# How far does a weak lattice potential move the Fermi energy at fixed electron number?

**Question.** I start from free electrons filling a sphere of radius $k_F$, so that $E_F^0=\hbar^2k_F^2/2m$. Then I switch on a weak periodic potential with Fourier components $V_{\mathbf G}$, keeping the volume and the number of electrons fixed. What is the shift of the Fermi energy to second order? Second-order perturbation theory has vanishing denominators on the Bragg planes, so I also want to know whether the answer survives when such planes cut the sphere. How would I use it for a simple model of a wiring metal?

---

**Answer.** With $x_G=G/2k_F$,

$$
E_F-E_F^0=-\sum_{\mathbf G\neq0}\frac{|V_{\mathbf G}|^2}{8E_F^0\,x_G}\,\ln\left|\frac{1+x_G}{1-x_G}\right| .
$$

Planes with $x_G<1$ cut the sphere, and the formula covers them too, provided $|E_F^0-\varepsilon_{G/2}|\gg|V_{\mathbf G}|$. Every term lowers the Fermi energy, because $|1+x|>|1-x|$ for $x>0$.

**Conventions.** The electrons are independent, at zero temperature, with two spin states per orbital. The potential is local and static, $U(\mathbf r)=\sum_{\mathbf G}V_{\mathbf G}e^{i\mathbf G\cdot\mathbf r}$ with $V_{-\mathbf G}=V_{\mathbf G}^*$. Energies are measured from its mean, so $V_0=0$. The sum counts $\mathbf G$ and $-\mathbf G$ separately. I write $\varepsilon_q=\hbar^2q^2/2m$, which gives $\varepsilon_{G/2}=x_G^2E_F^0$ and $\varepsilon_G=4x_G^2E_F^0$.

## Derivation 1: count the levels in slices

Take one pair $\pm\mathbf G$ first. The potential then varies along $\mathbf G$ alone, and the energy separates into $E(q)+\hbar^2k_\perp^2/2m$. Here $q$ is the wave number along $\mathbf G$ in the extended zone, and $\mathbf k_\perp$ is perpendicular to $\mathbf G$.

At given $q$, the states below $\mu$ fill a disc of area $\pi(2m/\hbar^2)[\mu-E(q)]_+$, where $[y]_+=\max(y,0)$. The number of electrons per volume is therefore

$$
n(\mu)=\frac{2}{(2\pi)^3}\int dq\,\pi\frac{2m}{\hbar^2}[\mu-E(q)]_+
=\frac{m}{2\pi^2\hbar^2}\int dq\,[\mu-E(q)]_+ .
$$

For free electrons its derivative is the density of states

$$
D_0=\frac{dn_0}{d\mu}\bigg|_{E_F^0}=\frac{m}{2\pi^2\hbar^2}\,2k_F=\frac{mk_F}{\pi^2\hbar^2}.
$$

**Away from the planes**, the energy shift is

$$
\delta E(q)=\frac{|V_{\mathbf G}|^2}{\varepsilon_q-\varepsilon_{q+G}}+\frac{|V_{\mathbf G}|^2}{\varepsilon_q-\varepsilon_{q-G}},
\qquad
\varepsilon_q-\varepsilon_{q+G}=-\frac{\hbar^2}{2m}(G^2+2qG).
$$

**Near a plane**, the waves $q=\pm G/2+p$ with small $p$ must be treated together. Their two levels are

$$
\varepsilon_{G/2}+\varepsilon_p\pm\sqrt{\left(\frac{\hbar^2Gp}{2m}\right)^2+|V_{\mathbf G}|^2}.
$$

There are two cases.

- If $x_G<1$ and $E_F^0-\varepsilon_{G/2}\gg|V_{\mathbf G}|$, both levels lie below $\mu=E_F^0$ for small $p$. Both enter the count, and their sum does not contain $V_{\mathbf G}$. The resonant coupling thus contributes nothing from a symmetric window around $p=0$. The resonant terms of $\delta E$ are odd in $p$ and also cancel there, so the integral of $\delta E$ is a principal value.
- If $x_G>1$ and $\varepsilon_{G/2}-E_F^0\gg|V_{\mathbf G}|$, both levels lie above $\mu$ for small $p$. The denominators do not vanish for $|q|\le k_F$.

At the ends $q=\pm k_F$ the bracket $[\mu-E]_+$ vanishes, so moving the ends changes the integral at order $(\delta E)^2$, which is fourth order in the potential. At second order the change of the count at fixed $\mu=E_F^0$ is

$$
\delta n=-\frac{m}{2\pi^2\hbar^2}\,\mathrm P\!\!\int_{-k_F}^{k_F}\!dq\,\delta E(q).
$$

The two terms of $\delta E$ contribute equally, as $q\to-q$ shows. For each of the vectors $\mathbf G$ and $-\mathbf G$,

$$
\mathrm P\!\!\int_{-k_F}^{k_F}\frac{dq}{G^2+2qG}=\frac1{2G}\ln\left|\frac{G+2k_F}{G-2k_F}\right|
=\frac1{2G}\ln\left|\frac{1+x_G}{1-x_G}\right| ,
$$

$$
\delta n_{\mathbf G}=\frac{m}{2\pi^2\hbar^2}\,\frac{2m}{\hbar^2}\,\frac{|V_{\mathbf G}|^2}{2G}\ln\left|\frac{1+x_G}{1-x_G}\right| .
$$

Fixed electron number requires $\delta n+D_0\,\delta E_F=0$. Hence each vector contributes

$$
\delta E_F=-\frac{2m}{\hbar^2}\frac{|V_{\mathbf G}|^2}{4Gk_F}\ln\left|\frac{1+x_G}{1-x_G}\right|
=-\frac{|V_{\mathbf G}|^2}{8E_F^0x_G}\ln\left|\frac{1+x_G}{1-x_G}\right| ,
$$

where $2m/\hbar^2=k_F^2/E_F^0$ and $G=2k_Fx_G$ were used.

For several pairs, the second-order energy is a sum over $\mathbf G$, and the change of the count is linear in it. The contributions add, which gives the stated sum.

## Derivation 2: use the trace of $e^{-\beta H}$

This route has no energy denominators. Here $\beta$ is a transform variable, not the temperature of the metal. Let $Z(\beta)$ be the trace of $e^{-\beta H}$ per volume, including spin. Integration by parts over the density of states gives

$$
Z(\beta)=\beta\int dE\,n(E)\,e^{-\beta E},
$$

so $n(E)$ is the inverse Laplace transform of $Z/\beta$.

**Expand the trace.** Write $H=T+\lambda U$, with $T$ the kinetic energy. Then

$$
\frac{d}{d\lambda}\mathrm{Tr}\,e^{-\beta H}=-\beta\,\mathrm{Tr}\,[Ue^{-\beta H}],
\qquad
e^{-\beta H}=e^{-\beta T}-\lambda\int_0^\beta d\tau\,e^{-(\beta-\tau)T}Ue^{-\tau T}+\dots
$$

Integrating over $\lambda$ from 0 to 1 gives the second-order term

$$
\frac{\beta}{2}\int_0^\beta d\tau\,\mathrm{Tr}\,[Ue^{-(\beta-\tau)T}Ue^{-\tau T}].
$$

The first-order term vanishes because $V_0=0$. In plane waves, the second $U$ must undo the momentum transfer of the first, so products of different pairs drop out. With $\tau=\beta(1-s)$ the exponent is $-\beta[(1-s)\varepsilon_{\mathbf k}+s\varepsilon_{\mathbf k+\mathbf G}]$, and completing the square gives

$$
(1-s)k^2+s|\mathbf k+\mathbf G|^2=|\mathbf k+s\mathbf G|^2+s(1-s)G^2 .
$$

The shift of $\mathbf k$ leaves the Gaussian integral unchanged. Therefore

$$
Z_2=\frac{\beta^2}{2}Z_0\sum_{\mathbf G}|V_{\mathbf G}|^2\int_0^1ds\,e^{-\beta\varepsilon_Gs(1-s)},
\qquad
Z_0=C\beta^{-3/2},\quad C=2\left(\frac{m}{2\pi\hbar^2}\right)^{3/2}.
$$

**Return to the electron count.** The function $\beta^{-1/2}e^{-\beta b}$ is the Laplace transform of $\theta(E-b)/\sqrt{\pi(E-b)}$. Inverting $Z_2/\beta$ at $E=E_F^0$ gives

$$
n_2=\frac{C}{2\sqrt\pi}\sum_{\mathbf G}|V_{\mathbf G}|^2\,\frac{I(x_G)}{\sqrt{E_F^0}},
\qquad
I(x)=\int_0^1ds\,\frac{\theta\big(1-4x^2s(1-s)\big)}{\sqrt{1-4x^2s(1-s)}} .
$$

Put $t=|2s-1|$, so that $4s(1-s)=1-t^2$:

$$
I(x)=\int_{t_0}^1\frac{dt}{\sqrt{1-x^2+x^2t^2}},
$$

with $t_0=0$ for $x<1$ and $t_0=\sqrt{x^2-1}/x$ for $x>1$.

- For $x<1$: $\;I=\dfrac1x\,\mathrm{arsinh}\dfrac{x}{\sqrt{1-x^2}}=\dfrac1{2x}\ln\dfrac{1+x}{1-x}$.
- For $x>1$: $\;I=\dfrac1x\,\mathrm{arcosh}\dfrac{x}{\sqrt{x^2-1}}=\dfrac1{2x}\ln\dfrac{x+1}{x-1}$.

The absolute value in the logarithm combines the two cases. Inverting $Z_0/\beta$ and differentiating gives $D_0=2C\sqrt{E_F^0/\pi}$. At fixed number,

$$
\delta E_F=-\frac{n_2}{D_0}=-\sum_{\mathbf G}\frac{|V_{\mathbf G}|^2}{4E_F^0}I(x_G)
=-\sum_{\mathbf G}\frac{|V_{\mathbf G}|^2}{8E_F^0x_G}\ln\left|\frac{1+x_G}{1-x_G}\right| .
$$

## A model wiring metal

Assume an fcc crystal with one conduction electron per atom, $E_F^0=$ 7 eV, and $|V_{111}|=$ 0.2 eV for the eight $\{111\}$ vectors. All other components are set to zero. With cubic lattice constant $a$, the density is $4/a^3$, so

$$
k_F=\frac{(12\pi^2)^{1/3}}a,\qquad G_{111}=\frac{2\pi\sqrt3}a,\qquad x_{111}=\frac{\pi\sqrt3}{(12\pi^2)^{1/3}} .
$$

The lattice constant cancels, and $x_{111}=$ 1.108. The planes lie outside the sphere. The distance $|E_F^0-\varepsilon_{G/2}|$ is 1.59 eV, or 7.97 times $|V_{111}|$. Each vector contributes −1.92 meV, and the second-order shift of the model's Fermi energy is −15.3 meV.

## What each route assumes

Both routes use the conventions above, a fixed volume, and an expansion to second order in $V_{\mathbf G}$ with $x_G\neq1$.

**Derivation 1** assumes that $|V_{\mathbf G}|$ is small compared with $|E_F^0-\varepsilon_{G/2}|$. This puts both levels at a plane on the same side of the Fermi energy and justifies the principal value. When several different planes cut the sphere, it also assumes that their pairs act additively at second order, including where planes intersect.

The second-order shift per vector is compared here with a count that uses the two coupled levels at every $p$, its change at $\mu=E_F^0$ being divided by $-D_0$. The planes cut the sphere, with $E_F^0=$ 7 eV and $|V_{\mathbf G}|=$ 0.2 eV held fixed. The curves agree when the distance $E_F^0-\varepsilon_{G/2}$ is well above $|V_{\mathbf G}|$; far below it, the two-level count levels off while the second-order shift keeps falling towards its divergence at $x_G=1$.

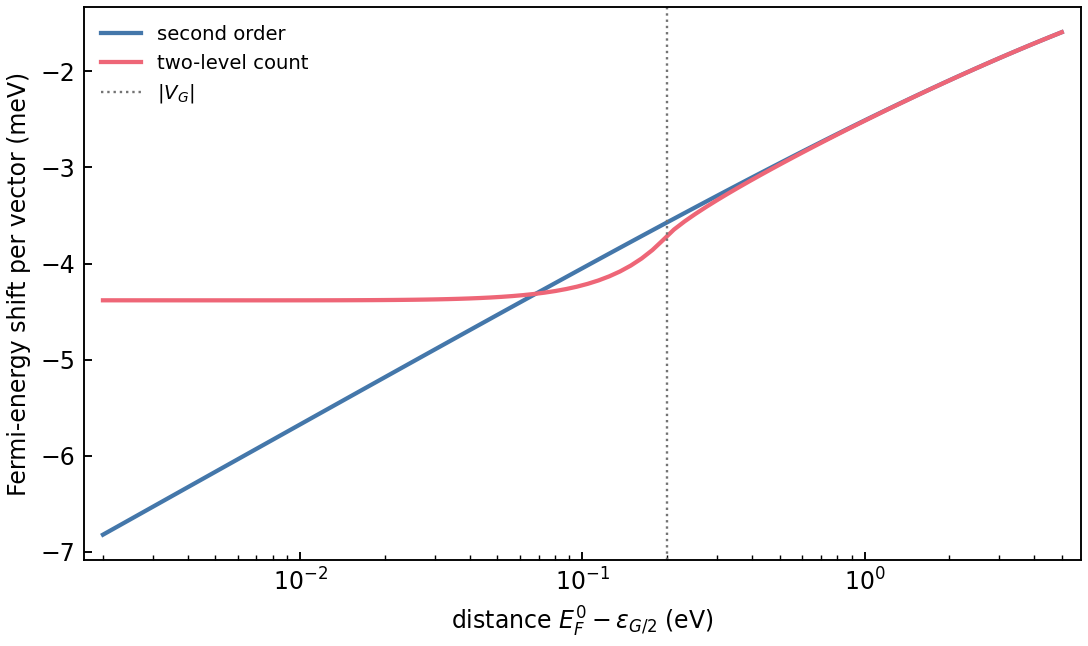

**Derivation 2** needs no separate treatment of the planes, and the trace itself supplies the additivity. It assumes instead that the expansion at fixed $\beta$ may be inverted term by term, and that the resulting second-order term gives the leading change of $n(E)$ at $E_F^0$. That term diverges at $x_G=1$, so the Fermi energy must again stay away from $\varepsilon_{G/2}$ on the scale of $|V_{\mathbf G}|$.